APPENDIX. PHONON-ASSISTED TUNNEL IONISATION: A ONE-LEVEL MODEL WITH A CLOSED SOLUTION

1. Result and conventions

An electron leaves a short-range trap in a uniform electric field by gaining part of its binding energy from the lattice and tunnelling through the remaining triangular barrier. Let w(F) be the emission rate at field F. The saddle-point statement is

w(F)/w(0) ∝ exp[ħ²e²F²/(24 m (kT)³)],

with the optimum tunnelling depth

ε* = ħ²e²F²/(8 m (kT)²)

below the band edge. The model below has one bound level, one contact point and one coordinate along the field. Its emission rate can be summed in closed form, and the constant of proportionality is found to be 1.

Here e > 0 is the elementary charge, F > 0 the magnitude of the field, m the effective mass of a parabolic band, and k Boltzmann's constant. The force on the electron points along +x. The trap sits at x = 0, and energies E are counted from the band edge at that point. The depth is ε = −E, so ε > 0 means a final state below the local band edge. The bound level lies at E = −E_T, and E_T is taken as independent of F.

The numerical example is a model trap in a semiconductor drift region at 250 K and 3 × 10⁵ V/cm. The mass m = 0.3 mₑ and the binding energy E_T = 0.4 eV are assumed parameters, so the numbers describe the model.

2. The saddle-point statement

Reaching depth ε costs the energy E_T − ε, with Boltzmann weight exp[−(E_T − ε)/kT]. From there the electron meets the barrier ε − eFx, which ends at x = ε/(eF). The semiclassical tunnelling exponent is

2 ∫ √[2m(ε − eFx)] dx/ħ = 4√(2m) ε^(3/2)/(3ħeF),

with the integral taken from 0 to ε/(eF). Apart from the constant −E_T/kT, the total exponent is

Φ(ε) = ε/kT − 4√(2m) ε^(3/2)/(3ħeF).

Setting dΦ/dε = 0 gives

√ε* = ħeF/(2√(2m) kT),

whose square is the optimum depth stated above. At this point the tunnelling term equals 2ε*/(3kT), which leaves

Φ(ε*) = ε*/(3kT) = ħ²e²F²/(24 m (kT)³).

The second derivative of Φ is negative for ε > 0, so the stationary point is a maximum. The thermally assisted path requires ε* < E_T.

3. The one-level model

The Hamiltonian of the free electron is

H = −(ħ²/2m) d²/dx² − eFx.

Define an energy θ and a length ℓ by

θ = [ħ²e²F²/(2m)]^(1/3), ℓ = θ/(eF).

They obey ħ²/(2mℓ²) = θ. The eigenfunctions that decay inside the barrier are therefore

ψ_E(x) = Ai[−(x/ℓ + E/θ)]/√(ℓθ).

The Airy equation Ai″(s) = s Ai(s) confirms Hψ_E = Eψ_E. The orthogonality relation of the Airy functions fixes the prefactor such that ∫ψ_E ψ_E′ dx = δ(E − E′).

The trap is short-ranged in two senses: it has no Coulomb tail, and it couples to the electron at x = 0. The lattice mediates transitions between the level and the states ψ_E. Two premises define the rates:

(a) Capture from ψ_E has the rate density c|ψ_E(0)|², with c independent of E and F.
(b) Emission into ψ_E follows from detailed balance, which multiplies the capture expression by exp[−(E + E_T)/kT].

Both premises are applied at every E. The total emission rate is then

w(F) = c exp(−E_T/kT) ∫ |ψ_E(0)|² exp(−E/kT) dE.

With y = ε/θ and a = θ/kT this becomes

w(F) = (c/ℓ) exp(−E_T/kT) J(a),
J(a) = ∫ Ai²(y) exp(ay) dy,

where y runs from −∞ to ∞. The integral converges for a > 0: the exponential suppresses the side y → −∞, and Ai² decays faster than any exponential for y → ∞.

4. Closed solution

The function u(y) = Ai²(y) obeys

u‴ = 4y u′ + 2u,

as three differentiations and the Airy equation show. Multiply by exp(ay) and integrate over all y. Integration by parts turns the left side into −a³J. On the right,

∫ y u′ exp(ay) dy = −J − aJ′,

where J′ = dJ/da. Hence −a³J = −4J − 4aJ′ + 2J, or

J′/J = a²/4 − 1/(2a).

The solution is J = C a^(−1/2) exp(a³/12).

The constant C follows from a → 0, where large negative y dominates. For s = −y → ∞,

Ai²(−s) = [1 + sin(4s^(3/2)/3)]/(2π√s) + O(s⁻²).

The oscillating part and the remainder give contributions that stay finite as a → 0. The smooth part gives

∫ exp(−as)/(2π√s) ds = 1/(2√(πa)),

with s from 0 to ∞. Thus C = 1/(2√π), and

J(a) = exp(a³/12)/(2√(πa)).

Now restore the units. Since ℓ²a = ħ²/(2mkT), the field cancels from the prefactor 1/(2ℓ√(πa)). The rate is

w(F) = c exp(−E_T/kT) √[mkT/(2πħ²)] exp[ħ²e²F²/(24 m (kT)³)].

At F = 0 the eigenfunctions are plane waves, and the corresponding sum is

∫ exp[−ħ²q²/(2mkT)] dq/(2π) = √[mkT/(2πħ²)],

with the wave number q running from −∞ to ∞. This is the same prefactor. Therefore

w(F)/w(0) = exp[ħ²e²F²/(24 m (kT)³)]

holds as an equality in the model, at every F and every T > 0.

5. Why the saddle point gives the same value

For large positive y, the leading form of the squared Airy function is

Ai²(y) ≈ exp(−4y^(3/2)/3)/(4π√y).

The exponent ay − 4y^(3/2)/3 is Φ in reduced variables. Its maximum is at y* = a²/4, its value there is a³/12, and its second derivative there is −2/a. Gaussian integration about the maximum supplies the factor √(πa). The slowly varying prefactor at y* is 1/(2πa). Their product is 1/(2√(πa)), so the leading saddle-point estimate reproduces J(a) including its prefactor.

This agreement belongs to the integral. The integrand itself differs from its semiclassical form: at y* in the numerical example, the semiclassical expression is 1.11 times Ai²(y*). The Gaussian has standard deviation √(a/2), and its ratio to y* is 0.837. The equality therefore does not rest on a narrow maximum; it follows from the differential equation for J.

Gaussian integration about the maximum replaces the integrand Ai²(y) exp(ay) by a Gaussian centred at y*; the plot shows both, divided by θJ(a), against the depth ε = θy for F = 3 × 10⁵ V/cm, T = 250 K and m = 0.3 mₑ. The Airy integrand peaks at a smaller depth than the Gaussian and has a different shape, yet the areas under the two curves over all depths are equal.

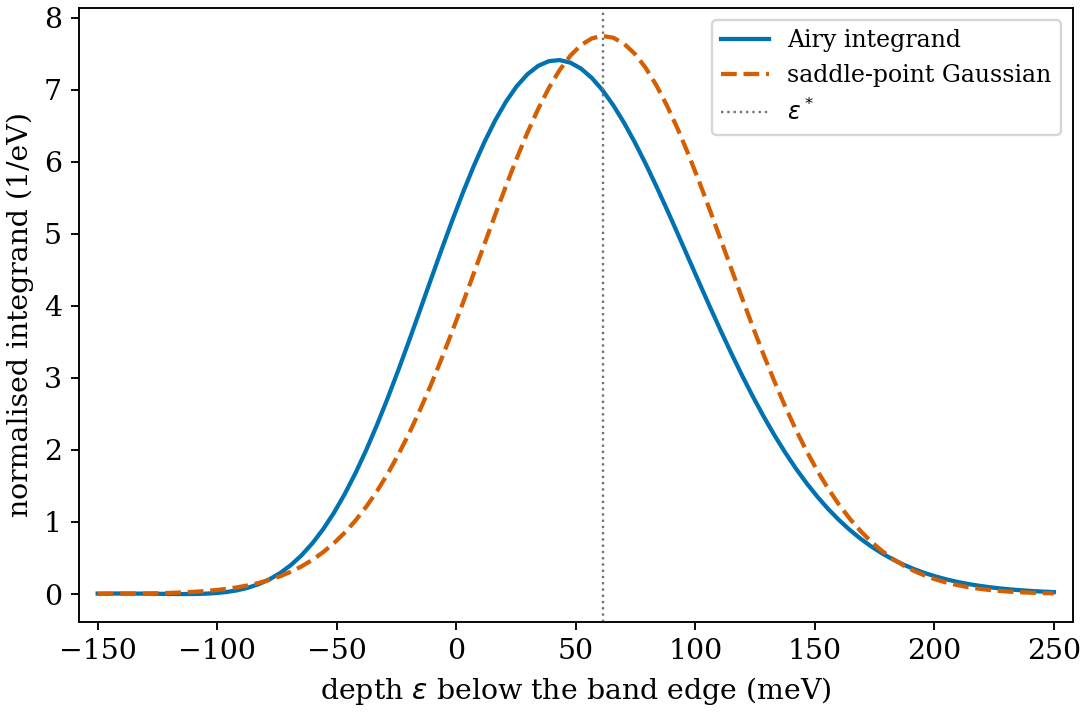

6. Numbers

At 250 K the thermal energy is kT = 21.5 meV. The field energy is θ = 48.5 meV and the field length is ℓ = 1.62 nm, so a = 2.25. The closed solution gives:

Enhancement exponent: 0.953
Enhancement w(F)/w(0): 2.59
Optimum depth ε*: 61.6 meV
Barrier width at this depth, ε*/(eF): 2.05 nm

The optimum depth is smaller than E_T, as the thermally assisted path requires.

The following table compares the closed enhancement with 2√(πa) J(a), where J is integrated numerically from the Airy function. Temperature and mass are unchanged.

Field (V/cm) | a | Closed enhancement | Airy integral
10⁵ | 1.083 | 1.1117 | 1.1117
2 × 10⁵ | 1.719 | 1.5271 | 1.5271
3 × 10⁵ | 2.253 | 2.5925 | 2.5925

The exponent reaches 1 at the field

F_c = √[24 m (kT)³]/(ħe),

which is 3.07 × 10⁵ V/cm here. In terms of F_c, the enhancement is exp(F²/F_c²). At fixed mass, F_c grows as T^(3/2), so cooling strengthens the relative effect of a given field.

7. Depth distribution and apparent activation energy

The normalised weight of a reduced depth y is Ai²(y) exp(ay)/J(a). Its mean is J′/J. Multiplication by θ gives the mean depth

⟨ε⟩ = ε* − kT/2.

The mean thus lies kT/2 above the optimum on the energy axis. In the example it is 50.8 meV. Final states below the local band edge carry the share 0.825 of the emission rate; the remainder goes to states above that edge.

Depths greater than E_T correspond to a net transfer of energy from the electron to the lattice. Premises (a) and (b) include them in the integral. At the field of the example their share is 3.6 × 10⁻⁸. Cutting the integral off at ε = E_T would lower the rate by this fraction.

If c, E_T and m do not depend on temperature, the slope of ln w against 1/kT at fixed F defines an apparent activation energy

E_A = −d ln w/d(1/kT) = E_T − ⟨ε⟩ = E_T − ε* + kT/2.

For the example, E_A = 0.349 eV. The field lowers this slope by ε* relative to the zero-field value E_T + kT/2. The enhancement exponent is ε*/(3kT), one third of the value that would follow from inserting this lowering into a Boltzmann factor at fixed T. The difference arises because ε* itself depends on temperature.

8. Three dimensions

Let the band be isotropic and the contact coupling act at one point in three dimensions. Motion transverse to the field separates from motion along x. With c again independent of the final state, summation over the two transverse wave numbers multiplies the rate by

mkT/(2πħ²).

This factor does not contain F. The ratio w(F)/w(0) is therefore unchanged, with ε now denoting the depth associated with motion along the field. The equality uses a parabolic band, a uniform field, a point contact, a field-independent binding energy, and capture and emission rates obeying premises (a) and (b).